Program throughput and saturation of interleaved flash dies

1. The system and its premises

A controller writes data to K flash dies over one shared bus. Each write, called an operation below, has two stages. In the transfer stage the controller sends D bytes over the bus into the page register of one die. In the program stage that die moves the data from its register into its cells. Interleaving means sending data to other dies while one die is in its program stage. We derive the highest sustained data rate that interleaving can deliver, a schedule that delivers it, and the number of dies beyond which the rate stops growing.

The derivation rests on five premises.

Premise 1, one shared bus. Each operation begins with one uninterrupted transfer of duration tx, which occupies both the bus and the addressed die. The bus carries one transfer at a time. The time tx includes all bus time charged to the operation. If the bus moves B bytes per unit time, and the command and address cycles of an operation take a time tc, then

  tx = tc + D/B.   (1)

Premise 2, independent programming. The program stage starts at the moment the transfer ends and lasts a time tp. It occupies the die and leaves the bus free. Any number of dies may program at the same time.

Premise 3, no cache buffering. A die holds the data of one operation at a time. It cannot begin to accept another transfer until its program stage has ended.

Premise 4, identical operations. The quantities D, tx and tp are positive and are the same for every operation and every die. For a die that stores several bits per cell, D counts all the logical pages that are loaded together and programmed in one operation, and tp is the time to program all of them.

Premise 5, a ready supply of work. All data are available at time zero, when the bus and the dies are idle. The controller may send any operation to any die, and each die has erased space for what it receives. The controller learns that a die is ready without delay and without using the bus. No reads, erases or other commands compete for the bus or the dies.

By Premises 1 to 3, an operation holds the bus for tx and holds its die for the longer time

  T = tx + tp,   (2)

which we call the die cycle time.

We adopt the following conventions. The number of dies K is a positive integer. A job consists of N operations, numbered n = 0, 1, …, N − 1 in the order in which their transfers start. A busy interval includes its starting instant and excludes its final instant, so a new transfer may start at the moment the bus and the die become free. The symbol ⌊x⌋ denotes the largest integer not above x, and ⌈x⌉ the smallest integer not below x.

A job is finished when its last program stage ends. Let t(N) be the shortest time in which a job of N operations can be finished under the premises. The sustained program throughput is defined as

  R = limit of N D/t(N) as N → ∞.   (3)

To find R we first find conditions that every schedule must meet. We then construct a schedule that meets them as early as possible, solve for its start times, and take the limit.

2. Two constraints on every schedule

Consider any schedule that obeys the premises, and let s(n) ≥ 0 be the time at which the transfer of operation n starts.

The first constraint comes from the bus. Transfer n − 1 occupies the bus from s(n − 1) until s(n − 1) + tx. Transfer n starts after it and may not overlap it, by Premise 1. Hence

  s(n) ≥ s(n − 1) + tx   for n ≥ 1.   (4)

The second constraint comes from the dies. Take n ≥ K and look at the K + 1 consecutive operations n − K, n − K + 1, …, n. They are shared among K dies, so by the pigeonhole principle at least two of them go to the same die. Call these two u and v, with n − K ≤ u < v ≤ n. By Premise 3, operation v cannot start until operation u has released the die, so s(v) ≥ s(u) + T. The start times increase with the operation number, which gives s(n) ≥ s(v) and s(u) ≥ s(n − K). Joining the three inequalities yields

  s(n) ≥ s(n − K) + T   for n ≥ K.   (5)

The argument did not specify which die receives which operation. Inequalities (4) and (5) therefore bind every assignment of operations to dies, including assignments that the controller chooses while the job runs.

All operations last the same time T from the start of the transfer to the end of programming. The operation that starts last thus also ends last, and the schedule finishes the job at s(N − 1) + T.

3. Round-robin scheduling is optimal

Number the dies 0 to K − 1. In the round-robin schedule the controller serves them in this order, returns to die 0, and repeats. It starts each transfer as soon as both the bus and the addressed die are free. Let a(n) be the start times of this schedule.

The first K operations go to dies that have not yet been used, so they wait for the bus alone. They follow one another without a gap:

  a(n) = n tx   for 0 ≤ n ≤ K − 1.   (6)

A later operation n waits for two events. The bus becomes free at a(n − 1) + tx. The addressed die last received operation n − K, and it becomes free at a(n − K) + T. The transfer starts at the later of these two times:

  a(n) = max[a(n − 1) + tx, a(n − K) + T]   for n ≥ K.   (7)

We call the first entry in the bracket the bus term and the second the die term. By construction no two transfers overlap and no die is addressed while it is busy, so the schedule obeys the premises.

We now show that no schedule starts any operation earlier than round robin does:

  s(n) ≥ a(n)   for every n.   (8)

For n ≤ K − 1, repeated use of (4) together with s(0) ≥ 0 gives s(n) ≥ n tx, which is a(n). For n ≥ K, suppose that (8) holds for all smaller operation numbers. Then (4) gives s(n) ≥ a(n − 1) + tx, and (5) gives s(n) ≥ a(n − K) + T. A number that is at least as large as each of two others is at least as large as their maximum, and by (7) that maximum is a(n). This completes the induction.

Applying (8) to the last operation shows that no schedule finishes before round robin. The shortest job time is therefore

  t(N) = a(N − 1) + T.   (9)

4. Solving for the start times

Call each group of K consecutive operations, one for each die, a round. Write the operation number as n = mK + j, where m = ⌊n/K⌋ is the round and j, between 0 and K − 1, is the die. A round needs a bus time K tx, and each die needs a time T for its share of the round. Define the larger of these as

  P = max(K tx, T).   (10)

The solution of (6) and (7) is

  a(mK + j) = mP + j tx.   (11)

We prove this by induction on n. For m = 0, equation (11) is the same as (6). For m ≥ 1, assume that it holds for all earlier operations, and distinguish two cases.

First take j = 0, the opening operation of round m. The preceding transfer went to die K − 1 in round m − 1, so the bus term of (7) is

  (m − 1)P + (K − 1)tx + tx = (m − 1)P + K tx.

Die 0 was last addressed at the beginning of round m − 1, so the die term is (m − 1)P + T. The larger of the two terms is

  (m − 1)P + max(K tx, T) = mP,

in agreement with (11).

Next take j ≥ 1. The preceding transfer went to die j − 1 in the same round, so the bus term is

  mP + (j − 1)tx + tx = mP + j tx.

Die j was last addressed in round m − 1, so the die term is

  (m − 1)P + j tx + T = mP + j tx − (P − T).

Definition (10) gives P ≥ T, so the die term does not exceed the bus term. The maximum is mP + j tx, again in agreement with (11). The induction is complete.

Equation (11) describes the whole timeline. Round m opens at time mP, so P is the period of the schedule. Within a round the K transfers run back to back and fill a time K tx. The bus then stands idle until the next round, for a gap

  G = P − K tx = max[0, tp − (K − 1)tx].   (12)

Each die is addressed once per period and is busy for T. It then waits for its next transfer for a time

  W = P − T = max[0, (K − 1)tx − tp].   (13)

The last forms of (12) and (13) follow by inserting (10) and (2). They contain the same difference with opposite signs, so at most one of G and W is positive. If programming outlasts the transfers to the other K − 1 dies, the bus waits for a die. If those transfers outlast programming, the dies wait for the bus.

5. The sustained throughput

Write the number of the last operation of the job as N − 1 = mK + j, with 0 ≤ j ≤ K − 1. Equations (9) and (11) give

  t(N) = mP + j tx + T.   (14)

To take the limit (3), we separate the part of t(N) that is proportional to N. Substituting m = (N − 1 − j)/K into (14) gives

  t(N) = N P/K + δ,   (15)

with the remainder

  δ = T − P/K − j(P/K − tx).   (16)

The remainder is bounded. By (10), P/K ≥ tx, so δ does not increase with j. Its largest value occurs at j = 0 and equals T − P/K, which is at most T − tx = tp. Its smallest value occurs at j = K − 1 and equals

  T − P + (K − 1)tx = (K − 1)tx − W.

By (13), this is (K − 1)tx when W = 0 and tp when W > 0, that is, the smaller of the two. Hence

  0 ≤ min[(K − 1)tx, tp] ≤ δ ≤ tp.   (17)

These bounds do not depend on N. Dividing (15) by N and letting N grow therefore removes δ and leaves t(N)/N → P/K. By (3) the throughput is R = K D/P: the dies receive K D bytes in each period.

The reciprocal of the larger of two positive numbers is the smaller of their reciprocals. Inserting (10) thus gives R = min[K D/T, K D/(K tx)], and with (2),

  R = K D/P = min[K D/(tx + tp), D/tx].   (18)

This is the throughput of K interleaved dies on one bus under Premises 1 to 5. Round robin attains it, and by (8) no other schedule exceeds it.

The first entry in (18) is K times the rate D/T of a single die that never waits. We call the system die-limited when this entry is the smaller one. The second entry is the rate of a bus that never waits. We call the system bus-limited, or saturated, when R equals this entry. By (1) the saturated rate can be written as

  D/tx = B/(1 + B tc/D),

so it lies below the raw bus rate B whenever tc is positive.

6. The saturation point

The bus is saturated when the first entry of (18) is at least as large as the second:

  K D/(tx + tp) ≥ D/tx.

Multiplying both sides by the positive quantity (tx + tp)/D turns this into K ≥ K*, where

  K* = (tx + tp)/tx = 1 + tp/tx.   (19)

The same condition can be written as (K − 1)tx ≥ tp, which by (12) is the condition for the bus gap to vanish. This form accounts for both terms of (19). While one die programs, the bus must be filled for a time tp by transfers to other dies, and that takes tp/tx transfers. The programming die cannot receive any of them, by Premise 3, and it contributes the 1.

In terms of K*, the throughput is

  R = (D/tx) min(K/K*, 1).   (20)

As a function of K, the throughput follows a straight line through the origin up to K* and is constant beyond it. The ratio tp/tx need not be a whole number, whereas K must be. The smallest number of dies that saturates the bus is therefore

  Ksat = ⌈K*⌉ = 1 + ⌈tp/tx⌉.   (21)

Since tp is positive, Ksat is at least 2: a single die cannot saturate the bus.

Equation (20) also gives the gain from each added die. Every die up to number Ksat − 1 adds the full single-die rate D/T. Die number Ksat adds what remains below the ceiling. Using D/tx = K* D/T, this remainder is

  D/tx − (Ksat − 1)D/T = (K* − Ksat + 1) D/T.

The factor in parentheses is greater than 0 and at most 1, and it equals 1 when K* is a whole number. Further dies add nothing to R.

A positive target rate R₀ is met when both entries of (18) are at least R₀. The second entry requires R₀ ≤ D/tx, whatever the number of dies. If this condition holds, the first entry fixes the least number of dies that meets the target:

  K = ⌈R₀ (tx + tp)/D⌉.   (22)

7. How the bus and the dies spend their time

From its first transfer onward, each die repeats a pattern of period P: it receives data for tx, programs for tp and waits for W. Over a long job it therefore spends the fractions tx/P, tp/P and W/P of its time in these three states. The time average of the number of dies in a given state is the sum of the fractions of the individual dies, which is K times the fraction for one die.

At most one die receives data at any instant, so the mean number of receiving dies is also the fraction of time for which the bus is busy. This bus utilisation is

  U = K tx/P = R tx/D = min(K/K*, 1).   (23)

The mean number of dies that are programming is

  np = K tp/P = R tp/D = min(K tp/T, tp/tx).   (24)

The mean number of waiting dies is K W/P = K − K T/P. Below saturation P = T, and this difference vanishes. In saturation P = K tx, and it equals K − T/tx. Both cases are contained in

  nw = max(0, K − K*).   (25)

Because tx + tp + W = P, the three averages account for all the dies:

  U + np + nw = K.   (26)

In saturation, on average one die is receiving and tp/tx dies are programming, for a total of K* dies at work. Each die added to a saturated bus raises the mean number of waiting dies by one and leaves the other two averages unchanged.

8. The effect of a faster bus or faster programming

Hold D and K fixed. The logarithmic derivative ∂ln R/∂ln t gives the fractional change of R per fractional change of a time t. For K < K*, equation (18) reads ln R = ln(K D) − ln(tx + tp), with fixed units understood. Differentiating gives

  ∂ln R/∂ln tx = −tx/T = −1/K*,
  ∂ln R/∂ln tp = −tp/T = −(1 − 1/K*).   (27)

For K > K*, it reads ln R = ln D − ln tx, and

  ∂ln R/∂ln tx = −1,
  ∂ln R/∂ln tp = 0.   (28)

In the die-limited system the two times thus act in proportion to their shares of the die cycle. In the saturated system the program time has dropped out.

A finite change can move the system from one branch of (18) to the other, because it moves K*. Start from a die-limited system. Shortening tx raises K*, so the system stays die-limited and its rate stays below K D/tp. No speed-up of the bus can then multiply R by as much as T/tp = 1 + tx/tp, evaluated with the original times. Shortening tp instead lowers K*. For K ≥ 2 the rate rises until tp has fallen to (K − 1)tx, where the bus saturates. It has then grown by the factor K*/K, with K* at its original value, and it grows no further.

Now start from a system with K > K*. Shortening tp lowers K* further and leaves R unchanged. Shortening tx raises R in proportion to 1/tx until tx has fallen to tp/(K − 1). Beyond that point the system is die-limited and (27) applies.

9. Jobs of finite length

The mean rate of a job of N operations is Rjob = N D/t(N). Dividing it by R = K D/P and using (15) gives

  Rjob/R = N/(N + K δ/P).   (29)

By (17), the remainder δ lies between 0 and tp. By (24), K δ/P therefore lies between 0 and np, and

  N/(N + np) ≤ Rjob/R ≤ 1.

To reach a chosen fraction f of the sustained rate, with 0 < f < 1, it is sufficient that N/(N + np) ≥ f. Solving for N gives

  N ≥ np f/(1 − f).   (30)

In saturation P/K = tx, so (16) gives δ = tp for every j, and (15) becomes t(N) = N tx + tp. The job then consists of N transfers without a gap, followed by the program stage of the last operation. The lower bound on Rjob/R is attained in this case, and condition (30), with np = tp/tx, is necessary as well as sufficient.

10. Numerical illustration

Take dies that store three bits per cell and program D = 48 KB in tp = 600 µs. One operation loads three logical pages of 16 KB each. We use 1 KB = 2¹⁰ bytes and 1 MB = 10⁶ bytes, so D = 49152 bytes, and a rate of 1 MB/s is one byte per microsecond. For the bus we assume a model with a raw rate B = 800 MB/s and a command and address time tc = 2 µs per operation. The results below belong to this model.

The data take D/B = 61.44 µs to cross the bus. Equations (1) and (2) give

  tx = 63.44 µs,
  T = 663.44 µs.

A single die delivers D/T = 74.1 MB/s, and the saturated bus delivers D/tx = 774.8 MB/s. Equations (19) and (21) give

  K* = 10.46,
  Ksat = 11.

The table lists the period from (10), the throughput from (18), and the three averages from (23) to (25).

  K    P (µs)    R (MB/s)    U        np      nw
  1    663.4     74.1        0.096    0.90    0
  2    663.4     148.2       0.191    1.81    0
  4    663.4     296.3       0.382    3.62    0
  8    663.4     592.7       0.765    7.24    0
  10   663.4     740.9       0.956    9.04    0
  11   697.8     774.8       1.000    9.46    0.54
  16   1015.0    774.8       1.000    9.46    5.54

Up to ten dies the period equals the die cycle time, and the throughput is proportional to K. The eleventh die adds 33.9 MB/s, a fraction 0.46 of the single-die rate, and saturates the bus. With eight dies the bus is idle for G = 155.9 µs in each round. With sixteen dies the bus has no gap, and each die waits W = 351.6 µs between operations.

The systems with eight and sixteen dies lie on opposite sides of K*, so they respond differently to the changes of Section 8. Doubling B at fixed tc shortens tx to 32.72 µs and raises K* to 19.34, which leaves both systems die-limited. Eight dies then deliver 621.5 MB/s, a gain of 4.9 %. Sixteen dies deliver 1243 MB/s, a gain of 60.4 %. Halving tp on the original bus instead lowers K* to 5.73, which saturates both systems. Eight dies then gain 30.7 % and reach 774.8 MB/s, while sixteen dies gain nothing.

The number of dies K, drawn as a continuous variable, runs along the horizontal axis of the plot, which shows the throughput (18) for the original system, for doubled B and for halved tp, all at D = 48 KB and tc = 2 µs. Each curve rises linearly up to its own K* and is flat beyond it. Halving tp steepens the rise but leaves the ceiling at 774.8 MB/s, whereas doubling B barely changes the slope and lifts the ceiling to 1502 MB/s.

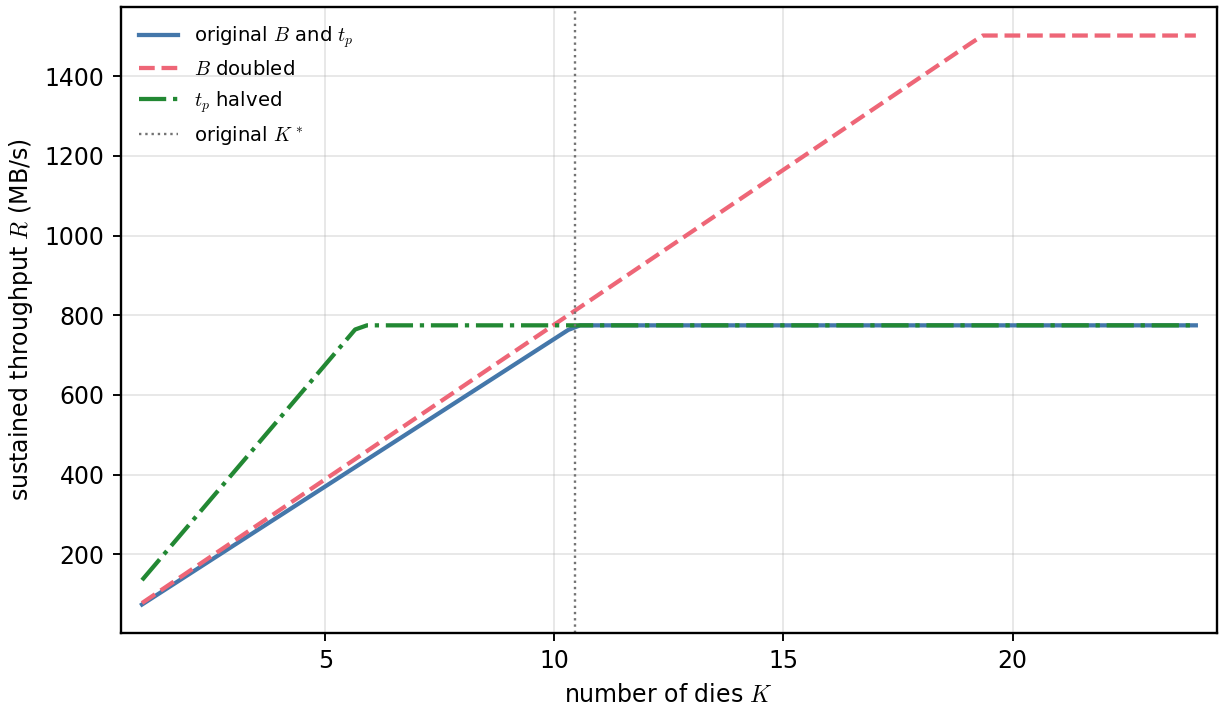

Finally, return to the original times and consider a job of N = 64 operations. On eight dies, equation (14) gives a job time of 5752 µs, of which the remainder δ is 444 µs. The mean rate is 546.9 MB/s, against the sustained 592.7 MB/s. On Ksat = 11 dies the job takes N tx + tp = 4660 µs, for a mean rate of 675.0 MB/s. By (30), a job on the saturated bus needs at least 180 operations to reach the fraction f = 0.95 of the sustained 774.8 MB/s.